# Office hours: a d⁰ ion inside an oxygen octahedron

**Student:** In cubic BaZrO₃ the central ion is formally d⁰. With an empty d shell there is no orbital degeneracy to lift, so why should it ever leave the centre?

**Lecturer:** Filled oxygen orbitals can mix with the empty d orbitals when it moves, and that mixing lowers the energy. Let $Q_x,Q_y,Q_z$ be its displacements along the cube axes relative to the oxygens, with $Q^2=Q_x^2+Q_y^2+Q_z^2$. The empty $t_{2g}$ orbitals lie at $+\Delta$ and the filled odd O 2p π orbitals at $-\Delta$, so the gap is $2\Delta$. Without mixing, the elastic energy is $K_0Q^2/2$. I take $\Delta,F,K_0>0$ and claim, up to a constant,

$$U=\tfrac12K_0Q^2-2\sum_{i}\sqrt{\Delta^2+2F^2(Q^2-Q_i^2)} ,\qquad i=x,y,z.$$

**Student:** Which oxygen orbitals, precisely?

**Lecturer:** Let $p_i^{(j)}$, with $i\ne j$, be the normalised in-phase sum of the $p_i$ orbitals on the two oxygens of axis $j$. There are six. I keep the linear π coupling that comes from changing bond lengths, and leave out bond turning and σ orbitals. Then $d_{xy}$ couples to $p_y^{(x)}$ with $\sqrt2FQ_x$ and to $p_x^{(y)}$ with $\sqrt2FQ_y$, for suitable orbital signs. The other two d orbitals follow by permuting the axes.

**Student:** Why the $\sqrt2$? And would the $t_{1u}$ orbitals alone not do?

**Lecturer:** The $t_{1u}$ orbital of type $x$ is $(p_x^{(y)}+p_x^{(z)})/\sqrt2$. Its coupling to $d_{xy}$ is therefore $FQ_y$, which defines $F$. The difference $(p_x^{(y)}-p_x^{(z)})/\sqrt2$ belongs to $t_{2u}$, and in this model it has the same energy and coupling strength. Without $t_{2u}$, two d orbitals would share a partner and the problem would not split into three separate parts. With both sets it does, because each $p_i^{(j)}$ has one d partner.

## First derivation: diagonalise, then separate

**Lecturer:** Label each part by the axis missing from its d orbital. In the basis $d_{xy},p_y^{(x)},p_x^{(y)}$,

$$h_z=\begin{pmatrix}\Delta&\sqrt2FQ_x&\sqrt2FQ_y\\ \sqrt2FQ_x&-\Delta&0\\ \sqrt2FQ_y&0&-\Delta\end{pmatrix}.$$

Its secular equation is

$$(\lambda+\Delta)\left[\lambda^2-\Delta^2-2F^2(Q_x^2+Q_y^2)\right]=0 .$$

Two electrons fill each of the two lower levels, $-\Delta$ and $-\sqrt{\Delta^2+2F^2(Q^2-Q_z^2)}$. Adding the three blocks and the elastic energy, and dropping the constant $-6\Delta$, gives $U$.

**Student:** You still have three coupled coordinates. Checking a few symmetric directions would not prove where the lowest point is.

**Lecturer:** Use $b_i=Q^2-Q_i^2$. Since $\sum_i b_i=2Q^2$, the surface separates:

$$U=\sum_i g(b_i),\qquad g(b)=\tfrac14K_0b-2\sqrt{\Delta^2+2F^2b}.$$

The slope is $g'(b)=K_0/4-2F^2/\sqrt{\Delta^2+2F^2b}$, which increases with $b$. Define $\Delta_c=8F^2/K_0$.

- If $\Delta\ge\Delta_c$, then $g'(b)>0$ for every $b>0$, and the centre is the sole minimum.
- If $\Delta<\Delta_c$, each $g$ has its minimum where the root equals $\Delta_c$, at $b_*=32F^2/K_0^2-\Delta^2/(2F^2)$.

All three $b_i$ can equal $b_*$ together. This requires $Q_x^2=Q_y^2=Q_z^2=b_*/2$, hence

$$Q_i^2=\frac{16F^2}{K_0^2}-\frac{\Delta^2}{4F^2}.$$

The free signs give eight minima along ⟨111⟩.

**Student:** And the other stationary points?

**Lecturer:** Differentiation gives $\partial U/\partial Q_i=2Q_i\sum_{k\ne i}g'(b_k)$. For $\Delta<\Delta_c$ there are four cases.

- **Three nonzero components:** all $g'(b_k)$ vanish, which gives the eight minima.
- **Two nonzero components:** their $g'$ values must agree, so the components have equal size $q$. The remaining condition is
$$\frac1{\sqrt{\Delta^2+2F^2q^2}}+\frac1{\sqrt{\Delta^2+4F^2q^2}}=\frac2{\Delta_c}.$$
The left side falls steadily from $2/\Delta$ to zero, so there is one $q>0$ and there are twelve ⟨110⟩ points.
- **One nonzero component:** $Q_i^2=b_*$, which gives six ⟨100⟩ points.
- **None:** the centre.

Relative to the centre, each $b_i$ at its optimum contributes $g(b_*)-g(0)=-(\Delta_c-\Delta)^2/\Delta_c$. The energies are therefore

$$E_{111}=-\frac{3(\Delta_c-\Delta)^2}{\Delta_c},\qquad E_{100}=-\frac{2(\Delta_c-\Delta)^2}{\Delta_c}.$$

In the plane $Q_z=0$, $U$ is a strictly convex function of $Q_x^2$ and $Q_y^2$. Its stationary point at equal positive squares is the minimum of that plane, so $E_{111}<E_{110}<E_{100}<0$.

Energy relative to the centre, in units of $\Delta_c$, is plotted against the displacement $Q$, in units of $\Delta_c/F$, along the three directions for fixed $\Delta/\Delta_c=$ 0.839. Each curve falls from the centre to a single minimum, which is deepest and farthest out along ⟨111⟩ and shallowest along ⟨100⟩.

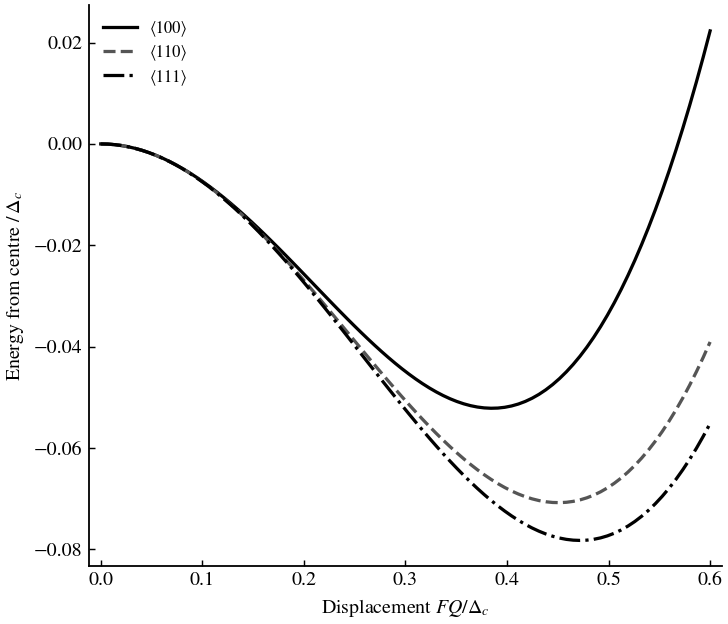

## Second derivation: vary the empty orbital

**Student:** Everything there rests on the secular equation. Can you get the result without solving it?

**Lecturer:** Each block has three orbitals, two of them filled. The trace of $h_k$ is $-\Delta$, so the filled pair has energy $2(-\Delta-E_k)$, where $E_k$ is the expectation value for the empty orbital. Minimising the electronic energy means maximising $E_k$.

Write the empty orbital as $\cos\theta_k$ times the d orbital plus $\sin\theta_k$ times a normalised oxygen combination. Real coefficients suffice because $h_k$ is real and symmetric. Let the unit vector $\mathbf n_k$, perpendicular to axis $k$, hold the oxygen coefficients, each assigned to the displacement component that couples it. Then

$$E_k=\Delta\cos2\theta_k+\sqrt2F\sin2\theta_k\,\mathbf n_k\!\cdot\!\mathbf Q,\qquad 0\le\theta_k\le\pi/2 .$$

At fixed $\mathbf Q$, the best $\mathbf n_k$ points along the projection of $\mathbf Q$, whose length is $\sqrt{Q^2-Q_k^2}$. The largest value of $A\cos2\theta+B\sin2\theta$ with $B\ge0$ is $\sqrt{A^2+B^2}$. That reproduces $U$.

**Student:** Now you will differentiate the same square roots again.

**Lecturer:** No, I reverse the order and minimise over the nuclei first. With $\mathbf v_k=\sin2\theta_k\,\mathbf n_k$ and $\mathbf V=\sum_k\mathbf v_k$, the energy to minimise is

$$W=\tfrac12K_0Q^2-2\sqrt2F\,\mathbf Q\!\cdot\!\mathbf V-2\Delta\sum_k\cos2\theta_k .$$

Its minimum over $\mathbf Q$ lies at $\mathbf Q=2\sqrt2F\mathbf V/K_0$ and equals

$$W_{\min}=-\frac{4F^2}{K_0}V^2-2\Delta\sum_k\cos2\theta_k .$$

Each component of $\mathbf V$ is a sum of two terms. Since $(a+b)^2\le2(a^2+b^2)$, we have $V^2\le2\sum_k\sin^22\theta_k$. With $c_k=\cos2\theta_k$,

$$W_{\min}\ge\sum_k\left[-\Delta_c(1-c_k^2)-2\Delta c_k\right].$$

**Student:** A lower bound need not be reached.

**Lecturer:** Equality requires the two terms in each component of $\mathbf V$ to be equal; call their common value $w_i$. For $\Delta<\Delta_c$ each bracket is smallest at $c_k=\Delta/\Delta_c$. Every pair $w_i^2+w_j^2$ then equals $1-\Delta^2/\Delta_c^2$, so each $w_i^2$ is half of that. Both conditions can be met. Inserting $Q_i=4\sqrt2Fw_i/K_0$ gives

$$Q_i^2=\frac{16F^2}{K_0^2}\left(1-\frac{\Delta^2}{\Delta_c^2}\right),$$

which is the earlier result. For $\Delta\ge\Delta_c$ the best value is $c_k=1$, so $\mathbf Q=0$.

**Student:** You still owe me the higher points by this route.

**Lecturer:** Let the empty orbitals follow $\mathbf Q$. Their optimum has $c_k=\Delta/\sqrt{\Delta^2+2F^2(Q^2-Q_k^2)}$. Because $W$ is stationary in the angles, its explicit derivative gives the slope:

$$\frac{\partial U}{\partial Q_i}=K_0Q_i\left[1-\frac{\Delta_c}{2\Delta}\sum_{k\ne i}c_k\right].$$

For each nonzero $Q_i$, the two other cosines must add to $2\Delta/\Delta_c$.

- **One component, say $Q_x$:** $c_y=c_z=\Delta/\Delta_c$, so $Q_x^2=32F^2/K_0^2-\Delta^2/(2F^2)$. Here $c_x=1$, so $c_x+c_z>2\Delta/\Delta_c$ and a small $Q_y$ lowers the energy.
- **Two components, $Q_x$ and $Q_y$:** $c_x=c_y$, so the components have equal size, and $c_x+c_z=2\Delta/\Delta_c$ fixes it. Since $c_x>c_z$, we have $c_x+c_y>2\Delta/\Delta_c$, and a small $Q_z$ lowers the energy.

The lowest point of the plane $Q_z=0$ is thus neither ⟨100⟩ nor the centre, which leaves ⟨110⟩. That point in turn lies above ⟨111⟩.

## BaZrO₃ as the stable case

**Student:** Where does BaZrO₃ fall?

**Lecturer:** At the centre the curvature is $K=K_0-8F^2/\Delta$. To connect it with data, I assume that $U$ is the energy per cell, that all cells move in phase, and that this one mode carries the whole lattice part of the dielectric response. In a macroscopic field $E$, the extra energy $-ZeQE$ gives $Q=ZeE/K$. The polarisation $ZeQ/a^3$ then yields

$$K=\frac{Z^2e^2}{\varepsilon_0a^3(\varepsilon-\varepsilon_\infty)}.$$

The compiled values are $a=$ 4.191 Å (room temperature presumed; Evaestov 2010) and $\varepsilon=$ 47 (0 K; arXiv:cond-mat/0603674); I use them together. I assume an effective charge number $Z=$ 6 and an electronic part $\varepsilon_\infty=$ 5. The result is $K=$ 2.11 eV/Å².

With assumed $\Delta=$ 2.5 eV and $F=$ 2 eV/Å, the model has $K_0=$ 14.9 eV/Å² and $\Delta_c=$ 2.15 eV. Since $\Delta>\Delta_c$, the central ion stays at the centre.

**Student:** You put that in by hand. A positive $\varepsilon-\varepsilon_\infty$ already makes $K$ positive.

**Lecturer:** Yes. From $K_0=K+8F^2/\Delta$ follows

$$\frac{\Delta_c}{\Delta}=\frac1{1+K\Delta/(8F^2)}<1$$

for any positive $\Delta$ and $F$. The stable verdict is thus an input, while the margin, $\Delta_c/\Delta=$ 0.859, depends on the assumed parameters.

**Student:** Then show me a case that fails.

**Lecturer:** Keep $K_0$ and $F$, and assume a hypothetical crystal with $\Delta=$ 1.8 eV. Now $\Delta<\Delta_c$, and the model gives:

| Direction | Points | Size of each nonzero $Q_i$ (Å) | Energy from centre (meV) |
|---|---|---|---|
| ⟨111⟩ | 8 | 0.292 | −168 |
| ⟨110⟩ | 12 | 0.342 | −152 |
| ⟨100⟩ | 6 | 0.414 | −112 |

## What each route assumes

**Student:** So how independent are the two derivations?

**Lecturer:** They share the model: static nuclei, independent electrons, a harmonic $K_0$, linear coupling through bond lengths, and $t_{1u}$ and $t_{2u}$ levels of equal energy.

- **The first route** also uses the full spectrum of each block and fills its two lowest levels. Its proof of the minima needs the separation into $b_i$ and the convexity of $g$.
- **The second route** uses the trace of each block and the variational principle for its highest level, without the secular equation. Its proof of the minima needs $K_0>0$, so that the nuclei can be minimised first, and a bound that is attained.